Dear colleague,

The diffuse intensity in your open-slit scan falls as $|q_x|^{-1-2h}$, one power of $q_x$ more slowly than the roughness spectrum $q^{-2-2h}$ of the surface itself. Here is the derivation for a titanium nitride film grown by atomic layer deposition, with its premises stated first.

\textbf{Premises and conventions.} The mean surface is the plane $z=0$, and $z$ points out of the film. The height $\zeta(\mathbf r)$, with $\mathbf r=(x,y)$, is a Gaussian random field with zero mean, statistically homogeneous and isotropic. The film has a uniform scattering-length density $b$ and a planar lower interface at $z=-d$; everything below is laterally uniform. Scattering is treated in the first Born approximation, without refraction or absorption. The momentum transfer is $\mathbf q=\mathbf k_f-\mathbf k_i$, with $k=2\pi/\lambda$, and $q=(q_x^2+q_y^2)^{1/2}$ denotes its lateral magnitude. The incident electric field points along $y$.

For the heights I take the correlation function $C(R)=\langle\zeta(\mathbf r)\zeta(\mathbf r+\mathbf R)\rangle$ in the form
\begin{equation}
C(R)=\frac{\sigma^2}{\Gamma(h)}\int_0^\infty t^{h-1}\exp\!\left(-t-\frac{R^2}{4\xi^2t}\right)dt,\qquad 0<h<1, \label{corr}
\end{equation}
where $\sigma$ is the rms roughness and $\xi$ the correlation length. At $R=0$ the integral is $\Gamma(h)$, so $C(0)=\sigma^2$.

\textbf{Why this surface is self-affine.} Put $x=R/\xi$ and $t=x^2u$ in the difference $\sigma^2-C$:
\begin{equation}
\sigma^2-C(R)=\frac{\sigma^2x^{2h}}{\Gamma(h)}\int_0^\infty u^{h-1}e^{-x^2u}\left(1-e^{-1/(4u)}\right)du .
\end{equation}
As $x$ decreases to zero the positive integrand rises to its value without the factor $e^{-x^2u}$, and monotone convergence lets us take the limit inside. The limiting integral converges at small $u$ because $h>0$, and at large $u$, where the integrand goes as $u^{h-2}/4$, because $h<1$. With $s=1/(4u)$ and one integration by parts it becomes
\begin{equation}
4^{-h}\int_0^\infty s^{-h-1}(1-e^{-s})\,ds=4^{-h}\,\frac{\Gamma(1-h)}{h}.
\end{equation}
Since $h\,\Gamma(h)=\Gamma(1+h)$, the mean square height difference for $R\ll\xi$ is
\begin{equation}
\langle[\zeta(\mathbf r)-\zeta(\mathbf r+\mathbf R)]^2\rangle=2(\sigma^2-C)\simeq 2\sigma^2\,\frac{\Gamma(1-h)}{\Gamma(1+h)}\left(\frac{R}{2\xi}\right)^{2h}. \label{affine}
\end{equation}
Stretching lateral distances by a factor $m$ therefore stretches rms height differences by $m^h$. This is self-affinity with roughness exponent $h$.

\textbf{From heights to scattering.} The vertical integral through the film is
\begin{equation}
\int_{-d}^{\zeta}e^{-iq_zz}\,dz=\frac{i}{q_z}\left(e^{-iq_z\zeta}-e^{iq_zd}\right).
\end{equation}
The second term does not depend on $\mathbf r$. For a large illuminated area $A$ it contributes to $q=0$ alone, as does everything below the film. Away from $q=0$ the mean cross-section is then
\begin{equation}
\frac{d\Sigma}{d\Omega}=\frac{A|b|^2}{q_z^2}\int d^2R\;e^{-i(q_xX+q_yY)}\left\langle e^{-iq_z[\zeta(\mathbf R)-\zeta(0)]}\right\rangle , \label{born}
\end{equation}
where $\mathbf R=(X,Y)$. The polarization factor has been set to one, which I justify below.

The height difference is Gaussian with variance $2(\sigma^2-C)$, so the average equals $\exp[-q_z^2(\sigma^2-C)]$. Split it as
\begin{equation}
e^{-q_z^2(\sigma^2-C)}=e^{-q_z^2\sigma^2}+e^{-q_z^2\sigma^2}\left(e^{q_z^2C}-1\right).
\end{equation}
The first term is constant in $\mathbf R$ and gives the specular peak at $q=0$. The second gives the diffuse part, and its expansion in $(q_z\sigma)^2$ starts with $q_z^2C(R)$. To this leading order the factor $q_z^2$ cancels the one in (\ref{born}), and
\begin{equation}
\left.\frac{d\Sigma}{d\Omega}\right|_{\mathrm{diff}}=A|b|^2S(q),\qquad S(q)=\int d^2R\;C(R)\,e^{-i(q_xX+q_yY)} . \label{diff}
\end{equation}

\textbf{The two-dimensional spectrum.} Insert (\ref{corr}) into (\ref{diff}). The double integral converges absolutely, so the order may be exchanged. The Gaussian in $\mathbf R$ transforms into $4\pi\xi^2t\,e^{-q^2\xi^2t}$, which leaves a gamma-function integral:
\begin{equation}
S(q)=\frac{4\pi\sigma^2\xi^2}{\Gamma(h)}\int_0^\infty t^{h}e^{-t(1+q^2\xi^2)}dt
=\frac{4\pi h\,\sigma^2\xi^2}{(1+q^2\xi^2)^{1+h}} . \label{psd}
\end{equation}
For $q\xi\gg1$ this is $4\pi h\,\sigma^2\xi^{-2h}q^{-2-2h}$, the two-dimensional power law.

\textbf{What the slit integrates.} Let $\alpha_i$ and $\alpha_f$ be the grazing angles of incidence and exit, and $\varphi$ the azimuth of the scattered ray. Then
\begin{equation}
\begin{array}{l}
q_x=k(\cos\alpha_f\cos\varphi-\cos\alpha_i),\\
q_y=k\cos\alpha_f\sin\varphi,\\
q_z=k(\sin\alpha_i+\sin\alpha_f).
\end{array}
\end{equation}
The azimuth leaves $q_z$ unchanged. Because $1-\cos\varphi=\sin\varphi\tan(\varphi/2)$, it lowers $q_x$ from its in-plane value by $q_y\tau$, with $\tau=\tan(\varphi/2)$. Hence $q^2$ changes by $-2q_xq_y\tau+q_y^2\tau^2$. Since $2|q_xq_y|\le q_x^2+q_y^2$, the relative change of $q^2$ is at most $|\tau|+\tau^2$. I keep the leading order in small $\varphi$: the slit then integrates along $q_y$ at fixed $q_x$ and $q_z$. The polarization factor $1-\cos^2\alpha_f\sin^2\varphi$ becomes one, and the solid angle becomes
\begin{equation}
d\Omega=\cos\alpha_f\,d\alpha_f\,d\varphi=\frac{d\alpha_f\,dq_y}{k\cos\varphi}\simeq\frac{d\alpha_f\,dq_y}{k}.
\end{equation}

Let $J$ be the diffuse count rate divided by the incident flux per unit area and by $A$. This division removes any change of the illuminated area during the scan. For an acceptance $\Delta\alpha_f$ narrow enough that $S$ is constant across it, and a slit open in $q_y$,
\begin{equation}
J(q_x)=\frac{2\pi|b|^2\Delta\alpha_f}{k}\,S_1(q_x),\qquad S_1(q_x)=\int_{-\infty}^{\infty}\frac{dq_y}{2\pi}\,S(q). \label{J}
\end{equation}

\textbf{The integration over $q_y$.} Use the $t$-integral in (\ref{psd}) once more. Its integrand is positive, so the order of integration may be exchanged, and $\int e^{-q_y^2\xi^2t}dq_y=\sqrt{\pi}/(\xi\sqrt t)$. Therefore
\begin{equation}
\begin{array}{rcl}
S_1(q_x)&=&\displaystyle\frac{2\sqrt\pi\,\sigma^2\xi}{\Gamma(h)}\int_0^\infty t^{h-1/2}e^{-t(1+q_x^2\xi^2)}dt\\[2ex]
&=&\displaystyle 2\sqrt\pi\,\frac{\Gamma(h+1/2)}{\Gamma(h)}\,\frac{\sigma^2\xi}{(1+q_x^2\xi^2)^{h+1/2}} .
\end{array}
\label{slit}
\end{equation}
Beyond the inverse correlation length, $|q_x|\xi\gg1$, this gives the result:
\begin{equation}
J(q_x)\propto S_1(q_x)\simeq2\sqrt\pi\,\frac{\Gamma(h+1/2)}{\Gamma(h)}\,\frac{\sigma^2}{\xi^{2h}}\;|q_x|^{-1-2h}. \label{tail}
\end{equation}
The tail contains $\sigma$ and $\xi$ through the combination $\sigma^2/\xi^{2h}$, the same one that sets the short-distance height differences in (\ref{affine}).

How does the fall of the open-slit intensity compare with that of the surface spectrum itself? The plot shows $S_1(q_x)$ and the spectrum $S(|q_x|)$ at $q_y=0$, each divided by its value at $q_x=0$, for $h=0.6$, together with the power law of (\ref{tail}). Beyond $q_x\xi=1$ the two curves separate: the slit-integrated one approaches the power law from below, while the spectrum falls more steeply.

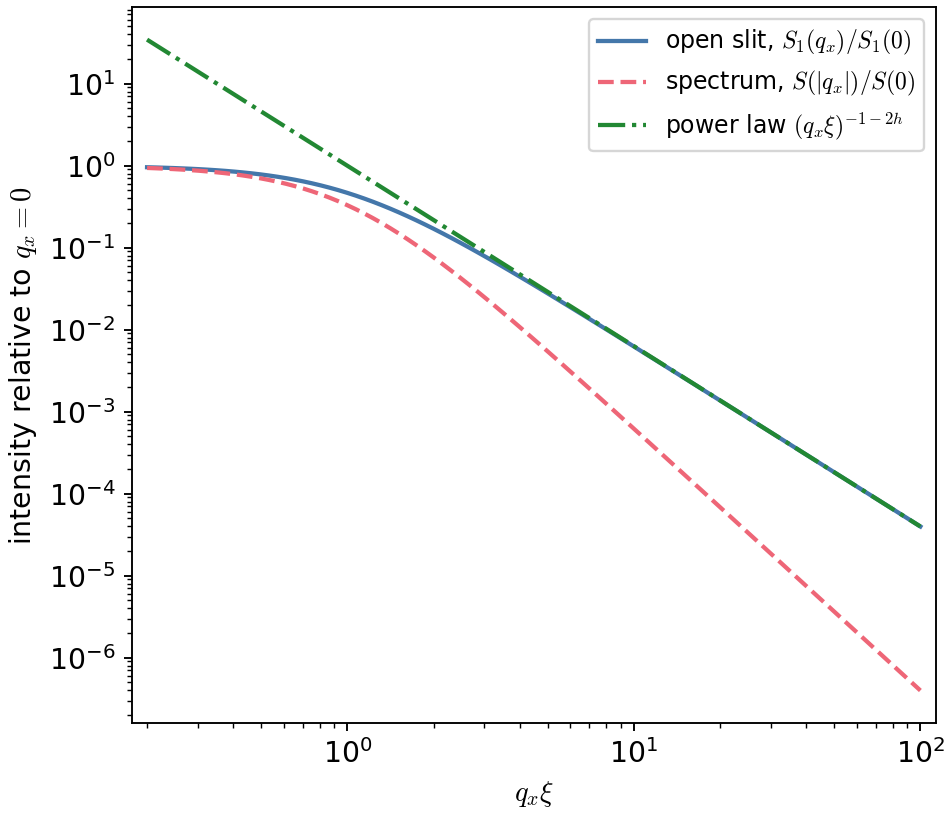

The exponent does not depend on the form of the spectrum at small $q$. Suppose $S=a\,q^{-2-2h}$ for all $q>q_0$, with any integrable form below. At $|q_x|>q_0$ every point on the integration line has $q\ge|q_x|>q_0$. Substituting $q_y=|q_x|v$ gives
\begin{equation}
\int_{-\infty}^{\infty}\frac{a\,dq_y}{(q_x^2+q_y^2)^{1+h}}=a\,B\,|q_x|^{-1-2h},\qquad B=\int_{-\infty}^{\infty}\frac{dv}{(1+v^2)^{1+h}}=\frac{\sqrt\pi\,\Gamma(h+1/2)}{\Gamma(h+1)} .
\end{equation}
The measure $dq_y$ supplies the one power of $|q_x|$ that separates the two laws.

\textbf{Two consequences for your scan.} First, the slit has a finite half-width $Q$ in $q_y$. With $\kappa^2=q_x^2+\xi^{-2}$, the full integral of $(\kappa^2+q_y^2)^{-1-h}$ is $B\kappa^{-1-2h}$. Dropping $\kappa^2$ beyond the slit edges overestimates the missing part, so the lost fraction $\epsilon$ obeys
\begin{equation}
\epsilon<\frac{2}{(1+2h)B}\left(\frac{\kappa}{Q}\right)^{1+2h}. \label{loss}
\end{equation}
An open slit thus means $Q\gg\kappa$. In the opposite case, $Q\ll\kappa$, the integrand is constant across the slit and $J\propto2Q\,S(|q_x|)$, which restores the exponent $-2-2h$.

Second, the local exponent follows from (\ref{slit}) by differentiation:
\begin{equation}
p(q_x)=-\frac{d\ln J}{d\ln|q_x|}=(1+2h)\,\frac{q_x^2\xi^2}{1+q_x^2\xi^2}. \label{local}
\end{equation}
At finite $q_x\xi$ it lies below $1+2h$, so a straight-line fit read as $h=(p-1)/2$ gives too small a value.

\textbf{Numbers for titanium nitride.} Take $h=0.6$, an assumed roughness $\sigma=0.3$ nm and an assumed correlation length $\xi=250$ nm. The results below belong to this model film. Let the wavelength be 2 nm and hold $q_z=1$ nm$^{-1}$, so that $(q_z\sigma)^2=0.0900$. Compare $q_x=0.02$ nm$^{-1}$ with $q_x=0.04$ nm$^{-1}$, where $q_x\xi$ is 5 and 10, and let the slit have $Q=0.3$ nm$^{-1}$.

For in-plane scattering, the half-sum $\theta$ and half-difference $\omega$ of $\alpha_i$ and $\alpha_f$ obey $2k\sin\theta=(q_x^2+q_z^2)^{1/2}$ and $\tan\omega=q_x/q_z$. At the second position this gives $\alpha_i=11.5$ degrees and $\alpha_f=6.87$ degrees, so both rays lie above the surface. The azimuthal bound $|\tau|+\tau^2$ at the slit edge is 5.07 percent at the first position and 5.05 percent at the second. By (\ref{loss}), the slit loses less than 0.579 percent of the integrated intensity at the second position.

Equation (\ref{slit}) gives $S_1=1.41$ nm$^3$ at the first position and 0.318 nm$^3$ at the second. Their ratio is 0.225, against 0.218 for the pure power law with exponent $-(1+2h)$. The mean exponent between the two points is $p=2.15$, against the asymptotic 2.20. Read with the slit law, $h=(p-1)/2$, it returns $h=0.577$. Read with the law for a narrow slit, $h=(p-2)/2$, the same pair of intensities would return $h=0.0768$.